# Main-lobe loss and sidelobe floor from random phase errors

Random phase errors remove light from the main lobe of an optical phased array and spread it into a floor. The mean level of that floor is not the height of the highest sidelobe, and the attempt below that equates the two is wrong.

## The array and its mean pattern

Take $N$ equal, isotropic, uncoupled emitters on a line with pitch $d$, radiating at wavelength $\lambda$ into a medium of unit index, and treat the far field as a scalar. Label the emitters by $n=-(N-1)/2,\dots,(N-1)/2$ and steer the beam to broadside. With $\theta$ measured from the array normal and $u=(2\pi d/\lambda)\sin\theta$, the field and power relative to the ideal peak are

$$A(u)=\frac1N\sum_n e^{i\phi_n}e^{inu},\qquad P(u)=|A(u)|^2 . \tag{1}$$

The phase errors $\phi_n$ are independent Gaussian variables with zero mean and variance $s^2>0$. Each array holds one fixed set of them, and angle brackets denote the average over an ensemble of arrays. A level in decibels is $10\log_{10}$ of a power ratio.

Without errors the field is

$$D(u)=\frac1N\sum_n e^{inu}=\frac{\sin(Nu/2)}{N\sin(u/2)} .$$

It has its main lobe at $u=0$, grating lobes at the other multiples of $2\pi$, and nulls at $u_m=2\pi m/N$ for every integer $m$ that is not a multiple of $N$.

Write $q=e^{-s^2}$. The Gaussian average $\langle e^{ip\phi}\rangle=e^{-p^2s^2/2}$ lets us split each phasor into its mean and a fluctuation, $e^{i\phi_n}=\sqrt q+\xi_n$, with

$$\langle\xi_n\rangle=0,\qquad \langle|\xi_n|^2\rangle=1-q,\qquad \langle\xi_n^2\rangle=-q(1-q). \tag{2}$$

The field then consists of a coherent part and a scattered part:

$$A(u)=\sqrt q\,D(u)+B(u),\qquad B(u)=\frac1N\sum_n\xi_ne^{inu}. \tag{3}$$

Because the $\xi_n$ are independent and have zero mean, the cross terms vanish on averaging, and

$$\langle P(u)\rangle=qD(u)^2+F,\qquad F=\frac{1-e^{-s^2}}{N}. \tag{4}$$

The constant $F$ is the **mean floor**. It is the whole of the mean power at the nulls of $D$. In the steering direction $D=1$, so the mean main-lobe power is

$$\langle P(0)\rangle=e^{-s^2}+\frac{1-e^{-s^2}}{N}. \tag{5}$$

The power lost from that direction is $1-\langle P(0)\rangle=(N-1)F$. It reappears at the $N-1$ nulls of one period, as Parseval's theorem, $\sum_{m=0}^{N-1}P(u_m)=1$, requires.

## The design question

Consider a silicon nitride array of 128 channels at 905 nm. Assume a pitch of 2000 nm and an rms optical path error $\sigma$ of 80 nm per channel; the results belong to this model array. The rms phase error $s=2\pi\sigma/\lambda$ is 0.555 rad. Equation (5) gives a mean main-lobe power of 0.737, a loss of 1.33 dB, and Eq. (4) puts the floor at -26.8 dB.

Stray light is to be limited in a window $W$ away from the main and grating lobes, defined by $u_a\le|u|\le u_b$. Its edges are the nulls with $m$ equal to 24 and 56, which lie at 4.9° and 11.4° on either side of the beam. Each half of the window has width $\Delta u=u_b-u_a$ and contains $M$ nulls, edges included, where $M$ is 33. The **highest sidelobe** of an array is

$$S=\max_{u\in W}P(u).$$

The specification is $S\le T$, with the limit $T$ lying 25 dB below the ideal peak. At least a fraction $Y$ of all arrays must meet it, with $Y$ set at 0.9. Does the model array comply, and how large may $\sigma$ be?

Two relations serve in what follows. Since $u_b<\pi$, the coherent field in the window is bounded by

$$\sqrt q\,|D(u)|\le a=\sqrt q\,a_0,\qquad a_0=\frac{1}{N\sin(u_a/2)} . \tag{6}$$

Also, inverting Eq. (4) gives the path error that produces a given floor $F<1/N$:

$$\sigma=\frac{\lambda}{2\pi}\sqrt{-\ln(1-NF)} . \tag{7}$$

## A wrong attempt

**The following argument is wrong, and so are its two conclusions.**

*Step 1.* In the window the coherent term of Eq. (4) is at most $a^2$, which is 0.070 times $F$. The mean pattern therefore stays within 0.29 dB of $F$, and we take it as flat.

*Step 2.* The highest sidelobe is the highest point of this flat pattern:

$$S=\max_{u\in W}\langle P(u)\rangle\approx F .\qquad\textbf{(wrong)}$$

*Step 3.* The highest sidelobe thus lies at -26.8 dB, and every array meets the specification with 1.8 dB to spare. **(Wrong.)**

*Step 4.* Setting $F=T$ in Eq. (7), the path error may be as large as 104 nm. **(Wrong.)**

## The symptom

The attempt asserts that no direction in the window receives more than $F$. At a null of $D$, however, the mean power is itself $F$, and a random variable that never exceeds its own mean has zero variance. The attempt therefore predicts the same power at a given null in every array. We can test this by computing the variance.

At a null with $0<m<N/2$ we have $A=B$, and both $\sum_n e^{inu_m}$ and $\sum_n e^{2inu_m}$ vanish. In the average of $|B|^4$, a term survives if its four indices are equal in pairs or are all equal. The pairing of $\xi_n$ with $\xi_n$ is proportional to $|\sum_n e^{2inu_m}|^2$ and drops out. The two pairings of $\xi_n$ with $\xi_n^*$ give $F^2$ each. Correcting for the terms with four equal indices, we obtain

$$\langle P(u_m)^2\rangle=2F^2+\frac{\langle|\xi|^4\rangle-2\langle|\xi|^2\rangle^2-|\langle\xi^2\rangle|^2}{N^3}.$$

From $|\xi|^2=1+q-2\sqrt q\cos\phi$ it follows that $\langle|\xi|^4\rangle=(1-q)^2(1+2q)$. With Eq. (2), the numerator becomes $-(1-q)^4$, and so

$$\operatorname{Var}P(u_m)=F^2\left[1-\frac{(1-q)^2}{N}\right]. \tag{8}$$

For the model array the standard deviation is 0.9997 times the mean, where the attempt requires zero. Adding channels does not remove the contradiction, because the ratio tends to one as $N$ grows. The power at such a null fluctuates from array to array by about as much as the floor itself.

## The faulty line

Step 1 is a correct statement about the mean pattern. The fault is in Step 2, which averages over arrays first and takes the maximum over directions afterwards. The specification asks for the maximum within each array. Since $S\ge P(u)$ for every $u$ in the window,

$$\Big\langle\max_{u\in W}P(u)\Big\rangle\ \ge\ \max_{u\in W}\langle P(u)\rangle . \tag{9}$$

Equality would require one fixed direction to carry the maximum with probability one. Different sets of phase errors put their peaks in different directions, and averaging the patterns smooths those peaks away. Step 2 also replaces the random variable $S$ by a single number, so it cannot say what fraction of arrays complies.

## The mended derivation

### Statistics of the scattered field

Equations (2) and (3) give the two covariances

$$\langle B(u)B^*(u')\rangle=F\,D(u-u'),\qquad \langle B(u)B(u')\rangle=-qF\,D(u+u'). \tag{10}$$

For $u$ and $u'$ in the same half of our window, $|D(u+u')|\le1/(N\sin u_b)$, which is 0.020 and vanishes as $N\to\infty$ at fixed window edges. In the same limit the central limit theorem makes $B$ Gaussian.

We adopt this limit as a premise, called the Gaussian model below: on each half of the window, $B$ is a stationary circular complex Gaussian process with covariance $F\,D(u-u')$. Its power in any one direction is then exponentially distributed,

$$\Pr\big(|B|^2>xF\big)=e^{-x}. \tag{11}$$

A fraction $1/e$ of the nulls thus lies above the supposed highest sidelobe. On average that is 24 of the 66 nulls in the window.

The two halves are correlated, since $\langle B(u)B(-u)\rangle=-qF$. We therefore bound $S$ from both sides in ways that do not require them to be independent.

### A lower bound from the nulls

Consider the $M$ nulls in one half of the window. The coherent field vanishes at each of them, and the covariance between any two is zero by Eq. (10). In the Gaussian model their powers are therefore $M$ independent exponential variables of mean $F$. The highest sidelobe is at least as large as the largest of them, so

$$\Pr(S\le xF)\le\big(1-e^{-x}\big)^M . \tag{12}$$

The mean of a non-negative variable is the integral of its probability of exceeding $x$. With the substitution $t=1-e^{-x}$,

$$\frac{\langle S\rangle}{F}\ge\int_0^\infty\!\Big[1-(1-e^{-x})^M\Big]dx=\int_0^1\frac{1-t^M}{1-t}\,dt=\sum_{k=1}^M\frac1k\equiv H_M . \tag{13}$$

The harmonic number $H_M$ approaches $\ln M+\gamma$ for large $M$, where $\gamma$ is Euler's constant. This dependence on the number of independent directions is missing from the attempt.

### An upper bound from level crossings

The pattern can rise higher between the nulls. To include those directions, let $r(u)=|B(u)|/\sqrt F$ and count the upward crossings of the level $r=\sqrt x$.

The derivative $B'=dB/du$ satisfies

$$\langle B'B^*\rangle=0,\qquad\langle|B'|^2\rangle=Fw^2,\qquad w^2=\frac1N\sum_n n^2=\frac{N^2-1}{12},$$

where the first relation follows from $\sum_n n=0$. In the Gaussian model $B'$ is thus independent of $B$. The slope $r'$ is the component of $B'/\sqrt F$ along $B$ in the complex plane. It is Gaussian with zero mean and variance $w^2/2$, and its positive part has the mean $w/(2\sqrt\pi)$.

By Eq. (11) the probability density of $r$ is $2re^{-r^2}$. Rice's formula for a smooth stationary process whose slope is independent of its value gives the mean number of upward crossings per unit $u$ as the product of these two factors:

$$\nu(x)=w\sqrt{\frac x\pi}\;e^{-x}. \tag{14}$$

Let $X$ be the maximum of $r^2$ over the whole window. If $X>x$, then in at least one half the process either starts above the level or crosses it upward. The probability of at least one crossing cannot exceed the mean number of crossings. Adding the contributions of both halves gives

$$\Pr(X>x)\le G(x)=2e^{-x}\left(1+w\,\Delta u\sqrt{\frac x\pi}\right). \tag{15}$$

Let $x_1$ solve $G(x_1)=1$. Bounding the probability by one below $x_1$ and by $G$ above it, we find

$$\langle X\rangle\le X_+=x_1+2e^{-x_1}+\frac{2w\,\Delta u}{\sqrt\pi}\,\Gamma\!\left(\tfrac32,x_1\right), \tag{16}$$

where $\Gamma(\tfrac32,x_1)=\int_{x_1}^\infty\sqrt x\,e^{-x}dx$ is the upper incomplete gamma function.

The coherent field is restored by the triangle inequality, $\sqrt S\le\sqrt{FX}+a$. Squaring, averaging and using $\langle\sqrt X\rangle\le\sqrt{\langle X\rangle}$ gives the result that replaces Step 2:

$$H_M\ \le\ \frac{\langle S\rangle}{F}\ \le\ \left(\sqrt{X_+}+\frac{a}{\sqrt F}\right)^2 . \tag{17}$$

At fixed $s$ and fixed window edges, $M$ and $w$ grow in proportion to $N$, while $a^2/F$ falls as $1/N$. Both bounds then grow as $\ln N$ to leading order. In the Gaussian model the floor falls as $1/N$, but the mean highest sidelobe falls as $(\ln N)/N$.

### The tolerance

By Eq. (12), a fraction $Y$ of arrays cannot meet the specification unless

$$F\le\frac{T}{x_{\rm nec}},\qquad x_{\rm nec}=-\ln\!\big(1-Y^{1/M}\big). \tag{18}$$

For a sufficient condition, let $x_{\rm suf}$ solve $G(x_{\rm suf})=1-Y$. By Eq. (15), at least a fraction $Y$ of arrays has $X\le x_{\rm suf}$. Since $a\le a_0$, and $a_0<\sqrt T$ in our setting, these arrays all comply if

$$F\le\frac{\big(\sqrt T-a_0\big)^2}{x_{\rm suf}} . \tag{19}$$

Equation (7) converts each limit on $F$ into a limit on the path error.

## The size of the error

For the model array, $H_M$ is 4.09, $x_1$ is 5.00 and $X_+$ is 6.09. The thresholds $x_{\rm nec}$ and $x_{\rm suf}$ are 5.75 and 7.50. Equations (12) and (17)–(19) then give the following comparison.

| Quantity | Wrong attempt | Gaussian model |
|---|---|---|
| Mean highest sidelobe divided by $F$ | 1 | between 4.09 and 7.47 |
| Mean highest sidelobe relative to the ideal peak | -26.8 dB | between -20.7 and -18.1 dB |
| Fraction of arrays with $S\le T$ | 1 | at most 3.0 × 10⁻⁴ |
| Largest permitted rms path error | 104 nm | between 25 and 39 nm |

The attempt underestimates the mean highest sidelobe by at least 6.1 dB and at most 8.7 dB. Its apparent margin of 1.8 dB is in fact a shortfall of at least 4.3 dB, and its path tolerance is too generous by a factor between 2.7 and 4.1.

The main-lobe loss of 1.33 dB and the mean floor of -26.8 dB are unaffected, because Eqs. (4) and (5) are ensemble means in fixed directions and need no Gaussian model for the field. To meet the sidelobe specification with the required yield, the floor must lie at least 7.6 dB below the limit $T$, and placing it 11.3 dB below is sufficient.

How large may the path error grow before the sidelobes reach the limit? For 128 channels at 905 nm and the same window, the plot shows against $\sigma$ the mean floor $F$ and the Gaussian-model bounds $x_{\rm nec}F$ and $(\sqrt{x_{\rm suf}F}+a_0)^2$ on $S_Y$, the level below which the highest sidelobe stays in a fraction $Y$ of arrays, with $Y$ equal to 0.9. The upper bound reaches $T$ at 25 nm and the lower bound at 39 nm, so the tolerance lies between these values, whereas the floor used in the wrong attempt reaches $T$ only at 104 nm.

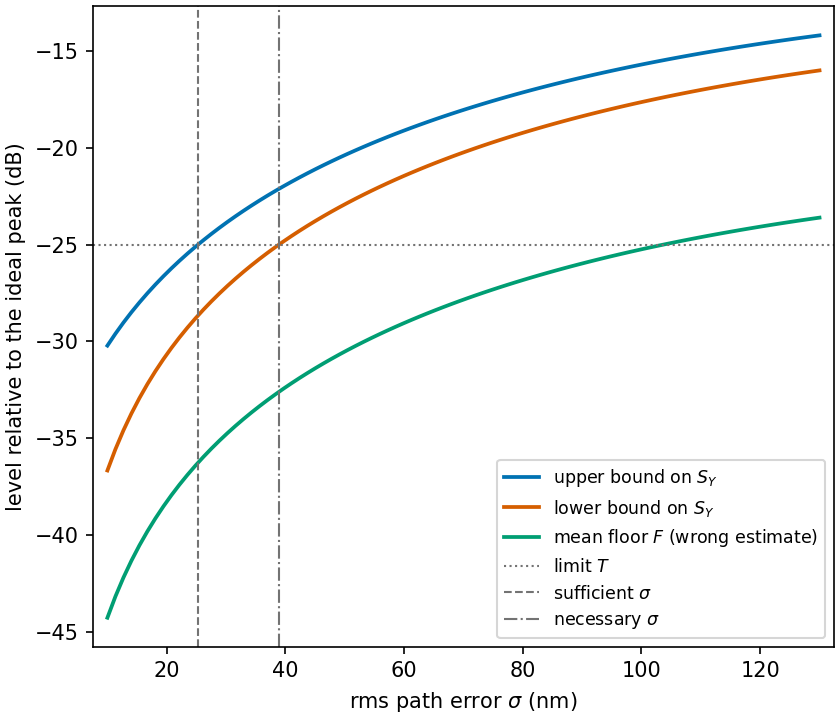

